Dear colleague,

You ask how the bismuth content of a silver contact layer, plated on a rotating wafer, responds when one condition of the plating is changed. When all the bismuth that reaches the cathode is buried, the flow sets the supply of bismuth, the current sets the supply of silver, and the composition is the quotient of the two. I derive this quotient first and then take nine changes in turn, arguing the sign of each before calculating its size.

The two fluxes

Let X be the number of bismuth atoms per silver atom in the metal being deposited; the atom fraction of bismuth is then X/(1 + X). The bismuth is dissolved as one dilute species, with bulk molar concentration C, diffusion coefficient D and p bismuth atoms per molecule or ion. Cathodic current densities count as positive. Of the total current density i, the fraction η deposits silver, with n electrons per atom, and F is the Faraday constant.

My premises are these. The bismuth species is discharged on arrival, so that its concentration at the surface is zero, and none redissolves. A supporting electrolyte carries the current through the bath, and migration is left out. The wafer is treated as a flat, infinite disc turning at angular velocity ω in steady laminar flow, in a liquid of uniform kinematic viscosity ν. Finally D ≪ ν, and within the depleted layer I keep the leading term of the flow velocity near the wall.

By Faraday's law, silver is laid down at the molar flux ηi/(nF). The bismuth species arrives at the flux k_m C, which defines its mass-transfer coefficient k_m, and brings p atoms each time. Dividing the bismuth flux by the silver flux gives

X = p n F k_m C/(η i).   (1)

To find k_m, let y be the distance from the wafer. The leading term of von Kármán's solution for the axial velocity is v = −G y², where G = a ω^(3/2) ν^(−1/2) and a = 0.51023 is the constant of that solution. Neither v nor the boundary conditions depend on the radius, so we seek a concentration c(y), which obeys D c″ = v c′. One integration gives

c′(y) = c′(0) exp(−G y³/(3D)).

A second, from the surface to the bulk, gives C − c(0) = c′(0) δ, with the layer thickness δ = Γ(4/3) (3D/G)^(1/3), where Γ is the gamma function. The flux towards the wafer is D c′(0) = (D/δ)[C − c(0)]. With c(0) = 0 we obtain Levich's coefficient,

k_m = D/δ = B D^(2/3) ν^(−1/6) ω^(1/2),   (2)

where B = (a/3)^(1/3)/Γ(4/3) = 0.620. Together, (1) and (2) give

X ∝ p C D^(2/3) ν^(−1/6) ω^(1/2)/(η i).   (3)

Silver has to be transported too. Under the same premises on migration and flow, with bulk concentration C_M and diffusion coefficient D_M, its coefficient k_M follows from (2) with D_M in place of D. Its limiting current density is i_L = n F k_M C_M, and the fraction in use, f = ηi/i_L, cannot exceed 1 in a steady state.

The reference run

I use a model bath, and all the results below are the model's. Its assumed parameters are n = 1, p = 1, z = 3 electrons per bismuth atom, C = 0.02 mol/m³, D = 5 × 10⁻¹⁰ m²/s, C_M = 200 mol/m³, D_M = 10⁻⁹ m²/s, ν = 10⁻⁶ m²/s and η = 0.95. The rest of the current goes to bismuth and to a side reaction that neither deposits anything nor disturbs the flow.

At i = 100 A/m² and ω = 10 rad/s, the depleted layer is 4.05 × 10⁻⁵ m thick and k_m = 1.24 × 10⁻⁵ m/s. Equation (1) gives the reference ratio X₀ = 251 ppm, where ppm means bismuth atoms per million silver atoms. The silver runs at f = 0.251 of its limiting current density of 379 A/m². Each change starts from this run, and whatever I do not mention stays fixed.

1. Spin the wafer four times as fast

Faster rotation draws liquid towards the wafer more strongly, thins the depleted layer and steepens the concentration gradient. More bismuth arrives while the silver flux stays the same, so X must rise. By (2), δ halves and k_m doubles, and X doubles to 502 ppm. Doubling C instead has the same effect on (1).

Holding η fixed here means that the side reaction gives up the extra current that the bismuth takes. Suppose that the silver gives it up instead. The bismuth current density in the reference run is z p F k_m C = (z/n) X₀ ηi = 0.0716 A/m². When it doubles, the silver current falls by the fraction zX₀/n, and the factor on X becomes 2/(1 − zX₀/n) = 2.0015 in place of 2.

2. Double the current

The bismuth is already at its limiting flux and cannot follow the current. The same amount per second is buried in twice as much silver, so X must fall. It halves, to 126 ppm, while f rises to 0.502. If you double the current and also quadruple ω, the two effects cancel in (3): the layer grows twice as fast with the reference composition.

The gain from raising the current has a bound. Writing the silver flux as f k_M C_M and using k_m/k_M = (D/D_M)^(2/3), we find

X = X_min/f,   X_min = p (C/C_M) (D/D_M)^(2/3).   (4)

Since f ≤ 1, no choice of current and rotation within the premises takes X below X_min = 63.0 ppm. Doubling C_M at fixed current leaves X unchanged, because C_M does not appear in (1). It halves both f and X_min, and so makes room for a higher current.

3. Let the side reaction grow

A loss of efficiency at fixed total current removes silver from the deposit and leaves the bismuth flux untouched, so X must rise. For an assumed drop of η from 0.95 to 0.80, equation (1) gives the factor 1.19, or X = 298 ppm. The current that dilutes the bismuth is the partial current ηi.

4. Thicken the bath, or warm it

A more viscous liquid slows the inflow near the wall, since G ∝ ν^(−1/2), and it also slows diffusion. Both effects lower X. For the second I assume the Stokes–Einstein relation at fixed liquid density, D ∝ T/(ν r_h), where T is the absolute temperature and r_h the hydrodynamic radius of the species. At fixed r_h, (3) becomes

X ∝ T^(2/3) ν^(−5/6).   (5)

Of the exponent −5/6, the part −2/3 comes from diffusion and the part −1/6 from the flow. Doubling ν at fixed temperature multiplies X by 2^(−5/6) = 0.561, giving 141 ppm. If D_M follows the same relation, f rises to 0.447, so the bath can still deliver the silver.

If warming lowers the viscosity, both factors in (5) grow and X must rise. Let the reference temperature be 300 K, and assume that ν falls to 7 × 10⁻⁷ m²/s at 320 K. The explicit temperature factor is 1.04 and the viscosity factor is 1.35. Their product is 1.41, and X becomes 353 ppm.

5. Let the bismuth species pair up

Suppose that a change of ligand binds the bismuth into dimers, with the total dissolved bismuth unchanged. Now p doubles, but C halves, so the product pC in (1) stays the same. What remains is that the larger species diffuses more slowly, and X must fall.

Model the dimer as a sphere of twice the volume. Its radius is larger by 2^(1/3), so the Stokes–Einstein relation multiplies D by 2^(−1/3). By (3), X is multiplied by 2^(−2/9) = 0.857 and becomes 215 ppm.

6. Crowd the current towards the rim

The bismuth flux is the same at all radii, since (2) contains no radius and the condition c(0) = 0 does not involve the local current. Where the silver grows faster, it must therefore be purer. On a wafer of radius R, take the current density at radius r to be

i(r) = i [1 + b(2r²/R² − 1)],

with an assumed b = 0.2 and uniform η. Its mean over the area is still i. Applying (1) locally gives X₀/(1 − b) = 314 ppm at the centre and X₀/(1 + b) = 209 ppm at the rim.

The total amounts of both metals are unchanged, so dissolving the whole layer for analysis returns X₀. An average of local compositions over equal areas gives a larger value, because it counts the thin, bismuth-rich centre as heavily as the thick rim. With u = r²/R², equal areas are equal intervals of u, and this average is

X₀ ∫₀¹ du/[1 + b(2u − 1)] = X₀ ln[(1 + b)/(1 − b)]/(2b) = 1.014 X₀.

7. Hold the potential instead of the current

Quadruple ω again, now at a fixed potential across the interface. Faster rotation brings more silver as well as more bismuth, so X should rise by less than a factor of 2.

Assume that silver deposits irreversibly at the flux k_s c_s, where c_s is its surface concentration and the rate constant k_s is fixed by the potential. Choose that potential to reproduce the reference run. The balance k_s c_s = k_M (C_M − c_s) gives f = k_s/(k_s + k_M), and (4) becomes

X = X_min (1 + k_M/k_s).

In the reference run k_M/k_s = (1 − f)/f. Doubling k_M thus multiplies X by 2 − f, with f at its reference value. The factor is 1.75, and X = 439 ppm. The silver flux rises by 2/(2 − f) = 1.14. As f approaches 1, both metals become transport-limited and the response of X to rotation vanishes.

8. Stop replenishing the bismuth

Return to fixed current, and let a well-mixed bath of volume V be resupplied with silver but not with bismuth. The wafer now cleans the bath, so X must fall during the run. Faster rotation cleans it sooner, which should again weaken the response to ω.

I treat the depleted layer as steady at each instant. The balance V dC/dt = −πR² k_m C makes C, and with it X, decay as exp(−t/τ), where τ = V/(πR² k_m). Silver accumulates at a constant rate, so the ratio for the whole layer after a time t is the time average

X_layer = X₀ (τ/t) [1 − exp(−t/τ)].

For V = 500 cm³ and R = 5 cm, τ is 5150 s, more than a thousand times the diffusion time δ²/D = 3.27 s of the depleted layer. A run of 1800 s gives X_layer = 212 ppm.

Quadrupling ω doubles the initial ratio and halves τ, leaving their product unchanged. With τ at its reference value, X_layer is multiplied by

[1 − exp(−2t/τ)]/[1 − exp(−t/τ)] = 1 + exp(−t/τ) = 1.71.

This factor tends to 2 for short runs. It tends to 1 for long ones, in which all the bismuth ends up in the layer at either speed.

9. Make the discharge of bismuth slow

Finally, restore the constant bulk concentration and give up the premise of discharge on arrival. Let bismuth be discharged and buried at the flux k_r c(0), with k_r taken to be independent of rotation and potential. The surface concentration is now positive and the gradient is smaller, so X must fall below X₀. Rotation speeds up just one of two steps in series, so its effect must weaken too.

The balance k_r c(0) = k_m [C − c(0)] gives the flux σ k_m C, where σ = k_r/(k_r + k_m). Hence X = σX₀, and doubling k_m multiplies X by 2/(2 − σ), with σ taken at the reference speed. For an assumed k_r = 10⁻⁵ m/s, σ = 0.447 and X = 112 ppm, and quadrupling ω gives the factor 1.29. At any speed,

1/X = [ηi/(p n F C)] (1/k_m + 1/k_r).

A plot of 1/X against ω^(−1/2) at fixed ηi is therefore a straight line. Its intercept gives k_r, and it passes through the origin in the transport limit (1).

Changes 7, 8 and 9 each put the response to a fourfold speed between 1 and 2, and taken one at a time they can be told apart. Under potential control the silver deposition rate changes with the speed. In a bath that is being depleted the silver rate stays fixed, and the factor returns to 2 as the run is shortened. With slow discharge the silver rate stays fixed, and the factor remains below 2 whatever the length of the run.

Slow discharge, with k_r = 10⁻⁵ m/s, gives the flattest curve in the plot of X against ω, which compares these three changes with the transport limit (1) for the model bath. The curve for a run of 1800 s in the depleted bath falls further below that limit as the speed rises, while the curve for fixed potential crosses it at the reference speed, where X = 251 ppm. Except at fixed potential, the current density is held at 100 A/m².

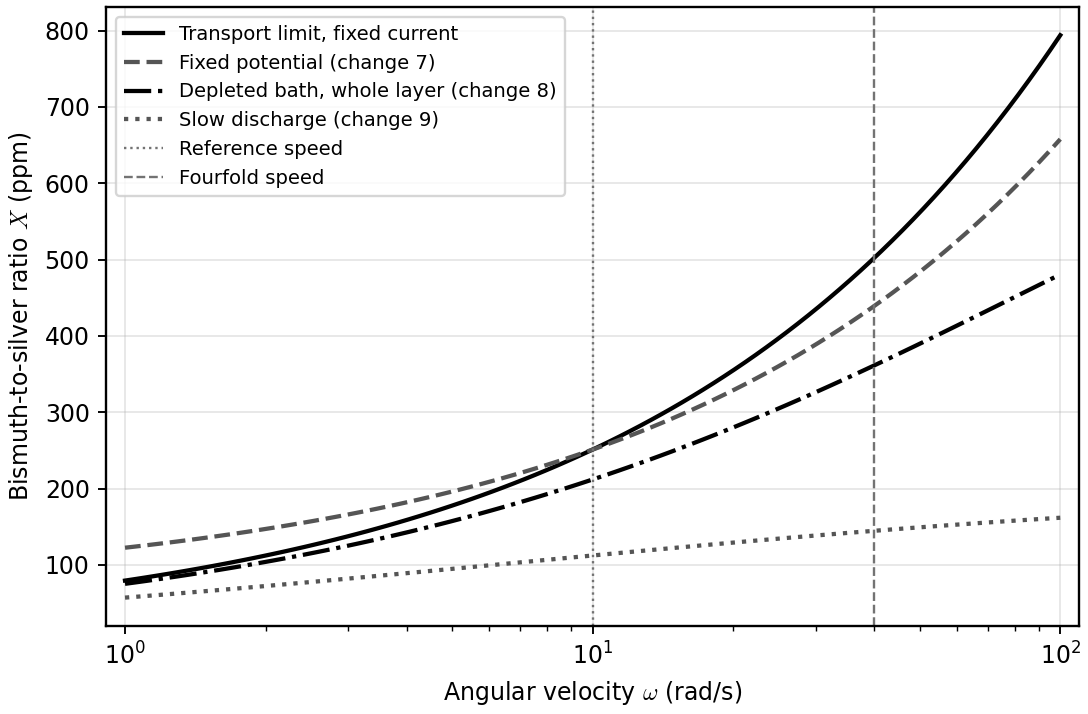

With best wishes,
your colleague in theory